# K-type doubling of a near-prolate rigid rotor

I treat a rigid rotor in zero field, without vibration or spin. Its rotational constants are energies, $A=\hbar^2/2I_a$, $B=\hbar^2/2I_b$ and $C=\hbar^2/2I_c$, ordered as $A>B>C$. Angular momenta are in units of $\hbar$, and the molecule-fixed components obey $[J_a,J_b]=-iJ_c$ and its cyclic permutations.

My basis consists of the symmetric-top states $|k\rangle$ of fixed $J$ and fixed space-fixed projection, with $J_a|k\rangle=k|k\rangle$ and $-J\le k\le J$. I write $K=K_a=|k|$ and $X=J(J+1)$.

## Problem 1. Isolate the asymmetry

*Reduce $H=AJ_a^2+BJ_b^2+CJ_c^2$ to a dimensionless matrix with one parameter, and find its elements.*

**Solution.** I define $J_\pm=J_b\pm iJ_c$ and use

$$J_b^2+J_c^2=X-J_a^2,\qquad J_b^2-J_c^2=\tfrac12\left(J_+^2+J_-^2\right).$$

With the abbreviations

$$D=A-\frac{B+C}{2},\qquad b=\frac{C-B}{2D},\qquad \beta=|b|=\frac{B-C}{2D},$$

where $b$ is Wang's asymmetry parameter, the Hamiltonian becomes

$$H=\frac{B+C}{2}X+DW,\qquad W=J_a^2+\frac{\beta}{2}\left(J_+^2+J_-^2\right).\tag{1}$$

The first term is common to all levels of one $J$. A difference $\Delta w$ between eigenvalues of $W$ is therefore an energy difference $\Delta E=D\,\Delta w$.

The commutation rule gives $[J_a,J_-]=J_-$, so $J_-$ raises $k$. I choose the phases so that $\langle k+1|J_-|k\rangle=\sqrt{X-k(k+1)}$ is non-negative. Applying this twice gives the nonzero elements of the real symmetric matrix $W$:

$$\langle k|W|k\rangle=k^2,\qquad v_k\equiv\langle k+2|W|k\rangle=\frac{\beta}{2}\sqrt{[X-k(k+1)]\,[X-(k+1)(k+2)]}.\tag{2}$$

The expression for $v_k$ vanishes at $k=J-1$ and $k=J$, where the state $|k+2\rangle$ does not exist. At $\beta=0$ the states $|K\rangle$ and $|-K\rangle$ are degenerate for each $K\ge1$, and this pair is the doublet whose splitting I want.

## Problem 2. Solve the smallest cases

*Use symmetry to find the first-order splitting for $K=1$, and the splittings for $J=K=2$ and $J=K=3$ in closed form.*

**Solution.** Equation (2) does not connect even with odd $k$. It also gives $v_{-k-2}=v_k$, so $W$ commutes with the reflection $|k\rangle\to|-k\rangle$. The Wang combinations

$$|K,\pm\rangle=\frac{|K\rangle\pm|-K\rangle}{\sqrt2},\qquad K\ge1,$$

together with $|0\rangle$, which belongs to the sign $+$, then split $W$ into blocks labelled by the parity of $K$ and by the sign. I call $w_\pm$ the eigenvalue that grows out of $|K,\pm\rangle$ and set $\Delta w=w_+-w_-$.

For $K=1$ the two partners are coupled directly by $v_{-1}=\beta X/2$. The diagonal elements in the Wang basis are $1\pm\beta X/2$, so to first order

$$\Delta E=D\beta X=\tfrac12(B-C)\,J(J+1).\tag{3}$$

For $J=2$ the state $|2,-\rangle$ is alone in its block, and $w_-=4$. The state $|2,+\rangle$ is coupled to $|0\rangle$ by $\sqrt2\,v_0=2\sqrt3\,\beta$. The secular equation $w^2-4w-12\beta^2=0$ has the upper root $w_+=2+2\sqrt{1+3\beta^2}$, and hence

$$\Delta w=2\sqrt{1+3\beta^2}-2=3\beta^2\left(1-\tfrac34\beta^2+\dots\right).\tag{4}$$

For $J=3$ the odd blocks, in the basis $|1,\pm\rangle$, $|3,\pm\rangle$, are

$$\begin{pmatrix}1\pm6\beta&\sqrt{15}\,\beta\\ \sqrt{15}\,\beta&9\end{pmatrix}.$$

Their upper roots are $w_\pm=5\pm3\beta+\sqrt{16\mp24\beta+24\beta^2}$. In the difference the even powers of $\beta$ cancel, as do the linear terms, leaving

$$\Delta w=\tfrac{45}{16}\beta^3\left(1-\tfrac{9}{64}\beta^2+\dots\right).\tag{5}$$

In all three cases the splitting starts at order $\beta^K$.

## Problem 3. Reduce any doublet to two states

*For fixed $J$ and $1\le K\le J$, find the leading term of $\Delta w$ as $\beta\to0$ in terms of the elements $v_k$.*

**Solution.** The states with the parity of $K$ form a chain with steps of two in $k$. Removing the pair $|\pm K\rangle$ leaves up to three disconnected pieces: an inner chain $k=-K+2,\dots,K-2$ with $K-1$ states, and two outer chains with $k>K$ and $k<-K$.

For $w$ near $K^2$ and small $\beta$, the matrix $w-W$ is invertible on these pieces, because its diagonal elements are near the nonzero numbers $K^2-k^2$ and its other elements are of order $\beta$. I solve the eigenvalue equation for the amplitudes on the pieces and substitute them into the equations for the amplitudes $c_{\pm K}$ of the pair:

$$\begin{pmatrix}K^2+U(w)&T(w)\\T(w)&K^2+U(w)\end{pmatrix}\begin{pmatrix}c_K\\c_{-K}\end{pmatrix}=w\begin{pmatrix}c_K\\c_{-K}\end{pmatrix}.$$

The reflection symmetry makes the two diagonal elements equal. Their shift comes from excursions to the neighbouring states and back:

$$U(w)=\frac{v_K^2}{w-(K+2)^2}+\frac{v_{K-2}^2}{w-(K-2)^2}+O(\beta^4).\tag{6}$$

For $K=1$ there is no inner chain, and the second term is absent.

Each outer chain touches one member of the pair and so contributes nothing to $T$. With $W_{\rm in}$ the restriction of $W$ to the inner chain, $T$ is the product of the two end couplings, $v_{-K}$ and $v_{K-2}$, and the corner element of $(w-W_{\rm in})^{-1}$.

I obtain that element from Cramer's rule. The corner minor of a tridiagonal matrix is triangular, with the entries $-v_k$ on its diagonal, and their signs cancel against the sign of the cofactor. Thus

$$T(w)=\frac{v_{-K}\,v_{-K+2}\cdots v_{K-2}}{\det(w-W_{\rm in})}.\tag{7}$$

The numerator has $K$ factors, so $T$ is of order $\beta^K$. Equation (7) includes $K=1$ if an empty determinant is set to 1.

The two eigenvalues satisfy $w_\pm=K^2+U(w_\pm)\pm T(w_\pm)$. I subtract these equations and apply the mean-value theorem, $U(w_+)-U(w_-)=U'(\xi)\,\Delta w$ with $\xi$ between $w_-$ and $w_+$:

$$\Delta w=\frac{T(w_+)+T(w_-)}{1-U'(\xi)}.\tag{8}$$

Since $U'$ is of order $\beta^2$, the denominator changes the splitting by a relative amount of that order. This holds even for $K\ge3$, where the common shift $U$ is of lower order in $\beta$ than the splitting itself.

For $K\ge2$ both $U$ and $T$ are $O(\beta^2)$, so $w_\pm=K^2+O(\beta^2)$. The determinant in (7) is then the product of the numbers $d_k=K^2-k^2$ over the inner chain, up to terms of order $\beta^2$. For $K=1$, $T$ does not depend on $w$. In either case, with an empty product equal to 1,

$$\Delta w=2\,\frac{v_{-K}\,v_{-K+2}\cdots v_{K-2}}{\prod_{\rm inner}d_k}\left[1+O(\beta^2)\right].\tag{9}$$

## Problem 4. Obtain the Wang formula

*Evaluate the products in (9), check the result against Problem 2, and find its dependence on $J$ for $J\gg K$.*

**Solution.** By (2), the numerator is $(\beta/2)^K$ times the product of $\sqrt{X-n(n+1)}$ over $n=-K,\dots,K-1$. The replacement $n\to-n-1$ leaves $n(n+1)$ unchanged, so each square root occurs twice. With $X-n(n+1)=(J-n)(J+n+1)$ I get

$$v_{-K}\cdots v_{K-2}=\left(\frac\beta2\right)^K\prod_{n=0}^{K-1}[X-n(n+1)]=\left(\frac\beta2\right)^K\frac{(J+K)!}{(J-K)!}.$$

In the denominator I put $k=-K+2m$ with $m=1,\dots,K-1$. Then $d_k=4m(K-m)$, and

$$\prod_{\rm inner}d_k=4^{K-1}\,[(K-1)!]^2.$$

The powers of two combine to $2\cdot2^{-K}\cdot4^{-(K-1)}=8^{-(K-1)}$. Multiplying by $D$ gives $\Delta E=\Delta E_K^{(0)}\,[1+O(\beta^2)]$, with the Wang formula

$$\boxed{\;\Delta E_K^{(0)}=\left[A-\frac{B+C}{2}\right]\frac{|b|^K}{8^{K-1}\,[(K-1)!]^2}\,\frac{(J+K)!}{(J-K)!}\;}\tag{10}$$

The splitting is positive, so with my phases $|K,+\rangle$ gives the upper level. In the notation $J_{K_aK_c}$ I label the upper level $J_{K,J-K}$ and the lower one $J_{K,J-K+1}$.

For $K=1$ the ratio of factorials is $J(J+1)$, and (10) reproduces (3). For $J=K=2$ it gives $3D\beta^2$ and for $J=K=3$ it gives $\tfrac{45}{16}D\beta^3$, the leading terms of (4) and (5).

The ratio of factorials is the product of the consecutive integers from $J-K+1$ to $J+K$. At fixed $K$ its quotient by $J^{2K}$ tends to 1 as $J$ grows, so $\Delta E_K^{(0)}\propto J^{2K}$ for $J\gg K$. Neighbouring doublets of the same $J$ are related by

$$\frac{\Delta E_{K+1}^{(0)}}{\Delta E_K^{(0)}}=\frac{\beta\,[X-K(K+1)]}{8K^2}.\tag{11}$$

## Problem 5. Find the first correction

*I derived (10) for $\beta\to0$ at fixed $J$. Write $\Delta E=\Delta E_K^{(0)}[1+\delta_K+O(\beta^4)]$, calculate $\delta_2$ and $\delta_3$, and identify the quantity that has to be small when $J$ is large.*

**Solution.** For $K\ge2$, equation (6) puts the centre of the doublet at $K^2+s+O(\beta^4)$, where

$$s=\frac{v_{K-2}^2}{4(K-1)}-\frac{v_K^2}{4(K+1)}.$$

The sum $T(w_+)+T(w_-)$ in (8) equals twice the value of $T$ at the centre, with a relative error of order $(\Delta w)^2$, which is $O(\beta^4)$. At the centre the determinant is

$$\det(w-W_{\rm in})=\prod_{\rm inner}d_k\left[1+s\sum_{\rm inner}\frac1{d_k}-\sum_{\rm links}\frac{v_k^2}{d_kd_{k+2}}+O(\beta^4)\right].$$

The last sum runs over the pairs $k$, $k+2$ that lie within the inner chain. The denominator of (8) adds $U'(K^2)$ to the relative correction. Collecting the terms, I find

$$\delta_K=-\frac{v_K^2}{16(K+1)^2}-\frac{v_{K-2}^2}{16(K-1)^2}-s\sum_{\rm inner}\frac1{d_k}+\sum_{\rm links}\frac{v_k^2}{d_kd_{k+2}}.$$

For $K=2$ the inner chain is the single state $k=0$, with $d_0=4$ and no link. Inserting $v_0^2=\beta^2X(X-2)/4$ and $v_2^2=\beta^2(X-6)(X-12)/4$ gives

$$\delta_2=-\frac{v_0^2}{8}+\frac{v_2^2}{72}=-\beta^2\left(\frac{X^2}{36}-\frac14\right).\tag{12}$$

For $K=3$ the inner states are $k=\pm1$, with $d_{\pm1}=8$ and one link, $v_{-1}^2=\beta^2X^2/4$. With $v_1^2=\beta^2(X-2)(X-6)/4$ and $v_3^2=\beta^2(X-12)(X-20)/4$,

$$\delta_3=\frac{v_{-1}^2}{64}-\frac{3v_1^2}{64}+\frac{3v_3^2}{256}=-\beta^2\left(\frac{5X^2}{32^2}-\frac9{16}\right).\tag{13}$$

At $J=K$ these expressions become $-\tfrac34\beta^2$ and $-\tfrac9{64}\beta^2$, in agreement with (4) and (5). Both are negative for every $J\ge K$, and at large $J$ both grow in magnitude as $(\beta X)^2$. The expansion parameter for these doublets is therefore $\beta J(J+1)$. Their splittings follow the $J^{2K}$ law in the range where $J\gg K$ and $|\delta_K|\ll1$ hold together.

## Problem 6. Build a model of H₂CO

*Find $D$ and $\beta$ for a rigid planar model of H₂CO with $C_{2v}$ symmetry. The assumed parameters are a C=O length $r_{\rm CO}$ of 1.2 Å, a C–H length $r_{\rm CH}$ of 1.1 Å and an HCH angle $2\theta$ of 120°. Take the masses of H, C and O as 1, 12 and 16 amu.*

**Solution.** I put the carbon atom at the origin, the oxygen atom at $z=r_{\rm CO}$, and the hydrogen atoms at $z_{\rm H}=-r_{\rm CH}\cos\theta$, $x=\pm r_{\rm CH}\sin\theta$. With the total mass $M$, the centre of mass lies on the $z$ axis at

$$z_0=\frac{m_{\rm O}r_{\rm CO}+2m_{\rm H}z_{\rm H}}{M}.$$

The two mirror planes make the coordinate directions principal axes. The moments about the centre of mass are

$$I_z=2m_{\rm H}r_{\rm CH}^2\sin^2\theta,\qquad I_x=m_{\rm O}r_{\rm CO}^2+2m_{\rm H}z_{\rm H}^2-Mz_0^2,\qquad I_y=I_x+I_z,$$

where the last relation follows from planarity. Their values are 1.815, 12.72 and 14.54 amu Å², in ascending order. The C=O axis is thus the $a$ axis, $x$ is $b$, and $y$ is $c$.

The model's constants are $A/h$ = 278.4 GHz, $B/h$ = 39.72 GHz and $C/h$ = 34.76 GHz. They give $D/h$ = 241.2 GHz and $\beta$ = 0.01028. These values and the splittings below rest on the assumed geometry and belong to the model.

## Problem 7. The $K_a=2$ and $K_a=3$ doublets of the model

*Calculate both series of splittings and compare them with a numerical diagonalisation. Find the largest $J$ for which $|\delta_K|$ stays below $\epsilon$ = 0.01.*

**Solution.** For the two series, (10) reads

$$\Delta E_2^{(0)}=\frac{D\beta^2}{8}\,X(X-2),\qquad \Delta E_3^{(0)}=\frac{D\beta^3}{256}\,X(X-2)(X-6).$$

Divided by $h$, the prefactors are 3.185 MHz and 1.023 kHz. The first doublet of the $K_a=2$ series, $2_{20}$–$2_{21}$, is split by 76.4 MHz. The first of the $K_a=3$ series, $3_{30}$–$3_{31}$, is split by 0.736 MHz.

For the comparison I diagonalise the matrix (2) and arrange its eigenvalues in ascending order. The lowest belongs to $K=0$, and the doublet $K$ is the $K$th pair above it.

The splittings $\Delta E/h$ for $K_a=2$, in GHz, are:

| $J$ | Wang formula (10) | With correction (12) | Diagonalisation |
|---|---|---|---|
| 2 | 0.076428 | 0.076422 | 0.076422 |
| 5 | 2.6750 | 2.6680 | 2.6680 |
| 10 | 37.832 | 36.490 | 36.579 |
| 15 | 181.90 | 151.17 | 158.61 |

For $K_a=3$, in MHz, they are:

| $J$ | Wang formula (10) | With correction (13) | Diagonalisation |
|---|---|---|---|
| 3 | 0.73637 | 0.73636 | 0.73636 |
| 5 | 20.618 | 20.610 | 20.610 |
| 10 | 1263.6 | 1255.8 | 1255.8 |
| 15 | 13670 | 13265 | 13256 |

In every row the Wang value lies above the diagonalisation, in line with the negative sign of $\delta_K$, and the correction reduces the deviation. At $J=15$, where $\beta X$ = 2.47, the Wang value is too high by 14.7 % for $K_a=2$ and by 3.12 % for $K_a=3$.

By (11), the ratio of the $K_a=3$ to the $K_a=2$ splitting at equal $J$ is $\beta(X-6)/32$ to lowest order. At $J=10$ it equals 0.0334.

Finally, I solve $|\delta_K|<\epsilon$ for $X$ using (12) and (13):

$$X^2<36\left(\frac{\epsilon}{\beta^2}+\frac14\right)\quad(K_a=2),\qquad X^2<\frac{32^2}{5}\left(\frac{\epsilon}{\beta^2}+\frac9{16}\right)\quad(K_a=3).$$

In the H₂CO model the first correction to the Wang formula thus stays below 1 % up to $J$ = 7 for the $K_a=2$ doublets and up to $J$ = 11 for the $K_a=3$ doublets.

With $J$ varied continuously at the model's $\beta$ = 0.01028, I plot the corrections $-\delta_2$ and $-\delta_3$ as curves, and $1-\Delta E/\Delta E_K^{(0)}$ from the diagonalisation as points. Both curves rise steeply, and the one for $K_a=2$ crosses the tolerance $\epsilon$ first. The points follow the curves closely while the correction is small, but for $K_a=2$ at $J=15$ equation (12) predicts a reduction of 16.9 % where the diagonalisation gives 12.8 %.

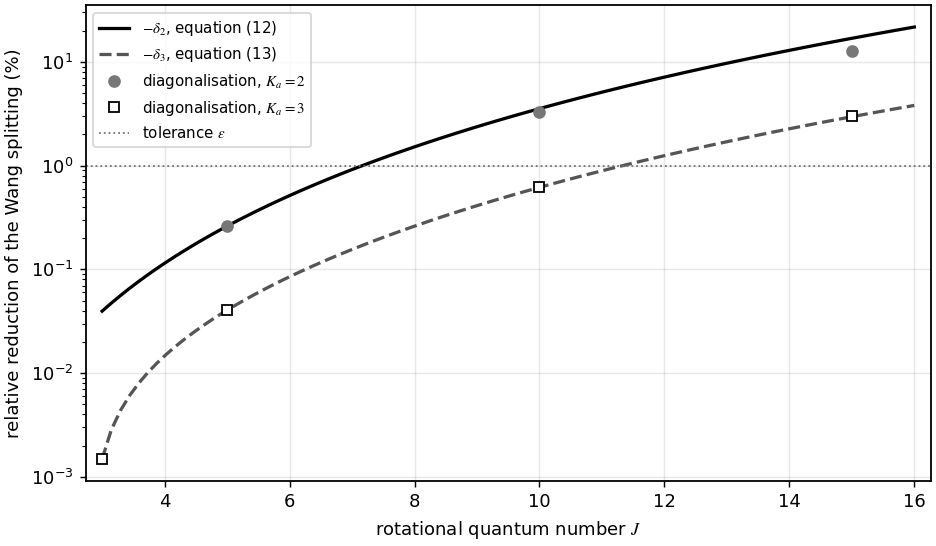

